## How many squares does a corner count in a meander thermal link?

I have a suspended platinum thin-film meander joining two isothermal pads.

- Film thickness $d$ = 100 nm, track width $w$ = 5 µm
- $n$ = 10 parallel legs, each with a straight length $a$ = 40 µm
- $n-1$ connectors, each with a straight length $g$ = 20 µm
- $2(n-1)$ right-angle bends, whose $w\times w$ corner squares are excluded from $a$ and $g$
- Pad temperature difference $\Delta T$ = 2 K

Take an assumed uniform conductivity $k$ = 40 W/(m K), Fourier's law, and no heat loss from faces or edges. What are the conductance $G$ and heat flow $P$? What is the flux at $r$ = 50 nm from an inner corner?

---

## Answer

**Map one bend.** Put the outer corner at $z=x+iy=0$, with the outer edges along the positive axes. With $s$ in the first quadrant, the Schwarz–Christoffel map is

$$z=\frac{2w}{\pi}\left(\operatorname{artanh}s+\arctan s\right).$$

Here $s=0$ is the outer corner, $s=\infty$ is the inner corner $z=w+iw$, and $s=1$ and $s=i$ are the far ends of the arms. Take the potential

$$W=U+iV=\frac1\pi\ln\frac{1+s^2}{1-s^2}.$$

$V$ is 0 on the outer edge and 1 on the inner edge, so both are adiabatic when $T$ is linear in $U$. A heat flow $P$ then gives a temperature drop $P\,\Delta U/(kd)$, so $\Delta U$ is the number of squares.

**Count the squares.** Differentiating,

$$\frac{dW}{ds}=\frac{4s}{\pi(1-s^4)},\qquad \frac{dz}{ds}=\frac{4w}{\pi(1-s^4)},$$

$$dW-\frac{dz}{w}=-\frac{4}{\pi}\frac{ds}{(1+s)(1+s^2)}.$$

Integrate along the outer edge from $s=0$ to $s\to1$, where $x=w+\ell$ and $\ell$ is the arm length beyond the corner square:

$$U-\frac{w+\ell}{w}\to-\frac12-\frac{\ln2}{\pi}.$$

By symmetry the two arms contribute equally, so the bend has $2U=2\ell/w+\beta$ squares, with

$$\boxed{\beta=1-\frac{2}{\pi}\ln2=0.559}$$

**The dual wall corner.** Make $T$ linear in $V$ instead. The edges become isotherms, and the same region is the corner of two equal walls of thickness $w$. Its shape factor per depth is $2\ell/w+\beta$, so the edge term beyond the plane walls is also $\beta$.

**Add up the meander.** I join single-bend solutions at the midpoints of the straight pieces, treating the flow there as uniform. The nearest such cut is $g/2$ beyond a corner square. There the single-bend flux at the outer edge is 0.078 % below its uniform value.

$$N=\frac{na+(n-1)g}{w}+2(n-1)\beta=116+10.1=126$$

$$G=\frac{kd}{N}=3.17 × 10⁻⁸\ \text{W/K},\qquad P=G\,\Delta T=6.35 × 10⁻⁸\ \text{W}$$

Counting each corner as a full square would make $G$ too low by 5.9 %.

**Flux at the inner corner.** The ratio of the derivatives is $dW/dz=s/w$, so the local flux is $q=q_0|s|$, with $q_0=P/(wd)$ = 1.27 × 10⁵ W/m². For large $|s|$ the map gives $r=4w/(3\pi|s|^3)$, hence to leading order

$$\frac{q}{q_0}=\left(\frac{4w}{3\pi r}\right)^{1/3}.$$

The flux diverges as $r^{-1/3}$. At $r$ = 50 nm the ratio is 3.49, giving $q$ = 4.43 × 10⁵ W/m².

Close to the corner the leading-order law follows the full map, but farther out it falls below $q_0$, while the full flux levels off at $q_0$. The curves show $q/q_0$ along the inner edge against the distance $r$ from the corner, for the track width $w$ = 5 µm.

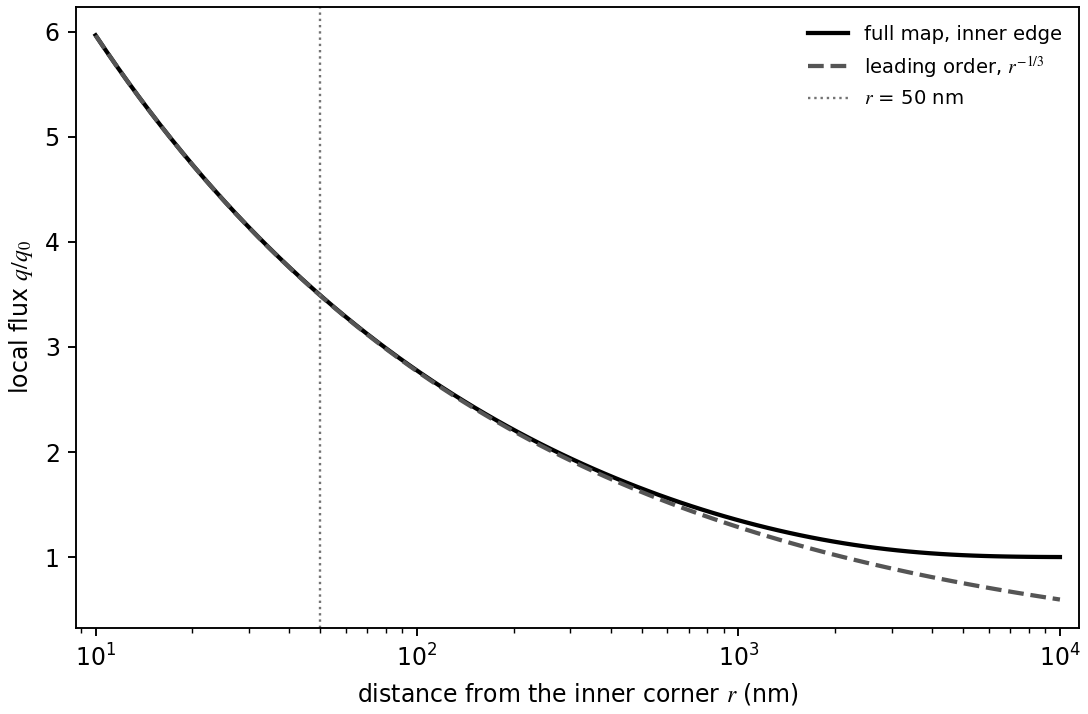

**Result for this model film:** $G$ = 3.17 × 10⁻⁸ W/K and $P$ = 6.35 × 10⁻⁸ W, with each corner square counting as 0.559 squares.